## Problem: band touchings in ferromagnetic bcc iron

Body-centred cubic iron is held at 300 K, below its Curie temperature of 1043 K (compiled value, Arale Brännvall 2024). Its magnetisation lies along [001]. The crystal has inversion $P$; $T$ denotes time reversal. Without spin–orbit coupling (SOC), each spin $s$ moves in a real local potential $V_s(\mathbf r)=V_s(-\mathbf r)$.

**(a)** How many real conditions make $n$ levels of equal symmetry coincide if the Hamiltonian is real, complex, or has Kramers doublets?

**(b)** Which twofold touchings are generic in iron, without and with SOC? "Generic" means stable against every sufficiently small change of the Hamiltonian that keeps the symmetry.

**(c)** Near a general point $\mathbf K_0$, two same-spin bands, isolated from all others, follow the model

$$H=\varepsilon(\mathbf q)+d_x\sigma_x+d_y\sigma_y+d_z\sigma_z,\qquad \mathbf q=\mathbf k-\mathbf K_0,$$

$$d_x=Bq_2+Dq_3,\qquad d_y=\Lambda+Cq_3,\qquad d_z=Aq_1,$$

with Pauli matrices $\sigma_i$ and right-handed Cartesian axes. SOC supplies the whole of $d_y$. The assumed parameters are $A=$ 0.3 eV nm, $B=$ 0.2 eV nm, $C=$ 0.05 eV nm, $D=$ 0.06 eV nm and $\Lambda=$ 30 meV. Find the touching with and without SOC, and its chirality $\chi=\operatorname{sign}\det(\partial d_i/\partial q_j)$.

**(d)** An inversion-preserving strain adds an assumed $\mu=$ 10 meV to $d_x$. Does it open a gap everywhere?

## Solution

### (a) Counting conditions

Let $h$ be the effective Hamiltonian of the $n$ levels. As $h$ is Hermitian, all its levels coincide if and only if $h=\varepsilon\,\mathbb 1$. The number of conditions is therefore the number of real parameters in $h$, minus one for the free value $\varepsilon$.

There are $n$ real diagonal entries and $n(n-1)/2$ independent off-diagonal entries. If each of the latter has $\beta$ real components,

$$c_n=n-1+\beta\,\frac{n(n-1)}2=(n-1)\left(1+\frac{\beta n}{2}\right).$$

The antiunitary operation $\Theta$ that keeps $\mathbf k$ fixes $\beta$:

- **$\Theta^2=+1$:** a basis with $\Theta|u_i\rangle=|u_i\rangle$ exists, so $h_{ij}=h_{ij}^*$ and $\beta=1$.
- **No $\Theta$:** the off-diagonal entries are complex and $\beta=2$.
- **$\Theta^2=-1$:** levels are doublets $(u,\Theta u)$. A $2\times2$ block $b$ between doublets obeys $\sigma_y b^*\sigma_y=b$, hence $b=w+i(x\sigma_x+y\sigma_y+z\sigma_z)$ with four real numbers, and $\beta=4$. A diagonal block is also Hermitian, which leaves one real number. Here $n$ counts doublets.

| Hamiltonian | $c_n$ | $c_2$ |
|---|---|---|
| real | $(n-1)(n+2)/2$ | 2 |
| complex | $n^2-1$ | 3 |
| Kramers doublets | $(n-1)(2n+1)$ | 5 |

Levels of different irreducible representations have no matrix element between them. Equality of their energies is then one condition.

### (b) Application to iron

If $c$ conditions in $p$ momentum coordinates have independent gradients at a solution, the implicit function theorem gives a stable solution set of dimension $p-c$. For $c>p$, the values taken by the $c$ functions fill zero volume in their $c$-dimensional space, so an arbitrarily small constant shift removes every solution.

**Without SOC**, complex conjugation $K$ commutes with each spin's Hamiltonian and reverses $\mathbf k$. Thus $\Theta=PK$ keeps $\mathbf k$, with $\Theta^2=+1$. Opposite spins do not couple.

**With SOC**, $P$ preserves the magnetisation and $T$ reverses it, so $PT$ is not a symmetry. An operation $Tg$ keeps a general $\mathbf k$ only if $g=P$; hence $H$ is complex there.

The mirror $M_z$ preserves the magnetisation and keeps every $\mathbf k$ in the plane $k_z=0$. In the double group $M_z^2=-1$, so its eigenvalues are $\pm i$. The candidates $PT$ and $C_{2z}T$ for an antiunitary symmetry at a general point of this plane both reverse the magnetisation, so each mirror block is complex.

| Levels | $c$ | $p$ | Generic touching |
|---|---|---|---|
| no SOC, same spin | 2 | 3 | lines |
| no SOC, opposite spins | 1 | 3 | surfaces |
| SOC, general $\mathbf k$ | 3 | 3 | Weyl points |
| SOC, $k_z=0$, opposite $M_z$ | 1 | 2 | lines in the plane |
| SOC, $k_z=0$, equal $M_z$ | 3 | 2 | none |

### (c) From a line to a Weyl point

Since $(\mathbf d\cdot\boldsymbol\sigma)^2=|\mathbf d|^2\,\mathbb 1$ and $\mathbf d\cdot\boldsymbol\sigma$ is traceless, the levels are $\varepsilon\pm|\mathbf d|$ and the gap is $2|\mathbf d|$.

Without SOC, $d_y=0$. The other two conditions give the line $q_1=0$, $q_2=-Dq_3/B$. With SOC, the gap on this line is $2|\Lambda+Cq_3|$. At $\mathbf q=0$ it equals $2\Lambda=$ 60 meV, and it closes at

$$q_1=0,\qquad q_3=-\frac{\Lambda}{C},\qquad q_2=\frac{D\Lambda}{BC}.$$

Energy divided by energy times length gives an inverse length:

- $q_3=$ −0.600 nm$^{-1}$
- $q_2=$ 0.180 nm$^{-1}$

The Jacobian determinant is

$$\det\begin{pmatrix}0&B&D\\0&0&C\\A&0&0\end{pmatrix}=ABC>0,$$

so **$\chi=+1$**. Inversion gives $\mathbf d(-\mathbf k)=\mathbf d(\mathbf k)$ when the basis at $-\mathbf k$ is the inverted one. The Jacobian changes sign, and a partner with $\chi=-1$ lies at the opposite wavevector.

### (d) Effect of strain

The condition $d_x=0$ becomes $Bq_2+Dq_3+\mu=0$, while $q_1$ and $q_3$ stay fixed. Thus

$$\Delta q_2=-\frac{\mu}{B}=\;$$ −0.0500 nm$^{-1}$,

and the new coordinate is $q_2=$ 0.130 nm$^{-1}$. At the former Weyl point the gap is now $2\mu=$ 20 meV, but the touching has moved and **no gap opens everywhere**. Three momentum coordinates still satisfy the three conditions.

With strain the gap closes at a smaller $q_2$ than without it, but it closes in both cases. The gap with SOC is plotted along $q_2$ through both Weyl points, at fixed $q_1=0$ and $q_3=$ −0.600 nm$^{-1}$, for $\mu=$ 10 meV and $\mu=0$. At the marked former Weyl point only the strained crystal has a gap.

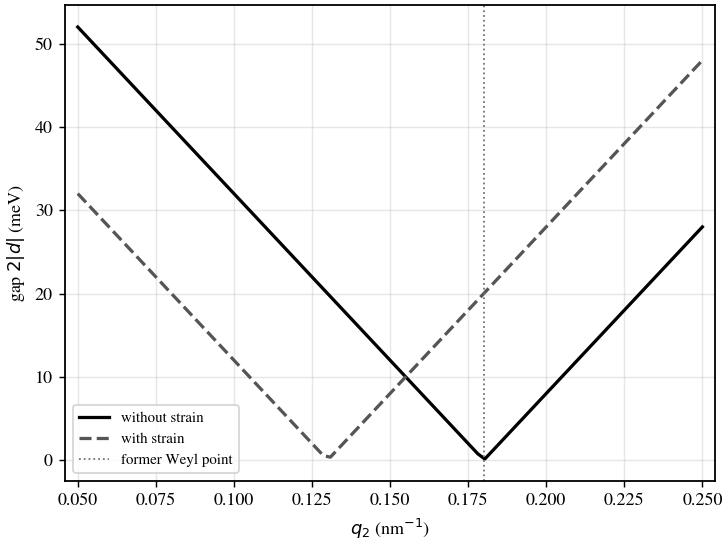

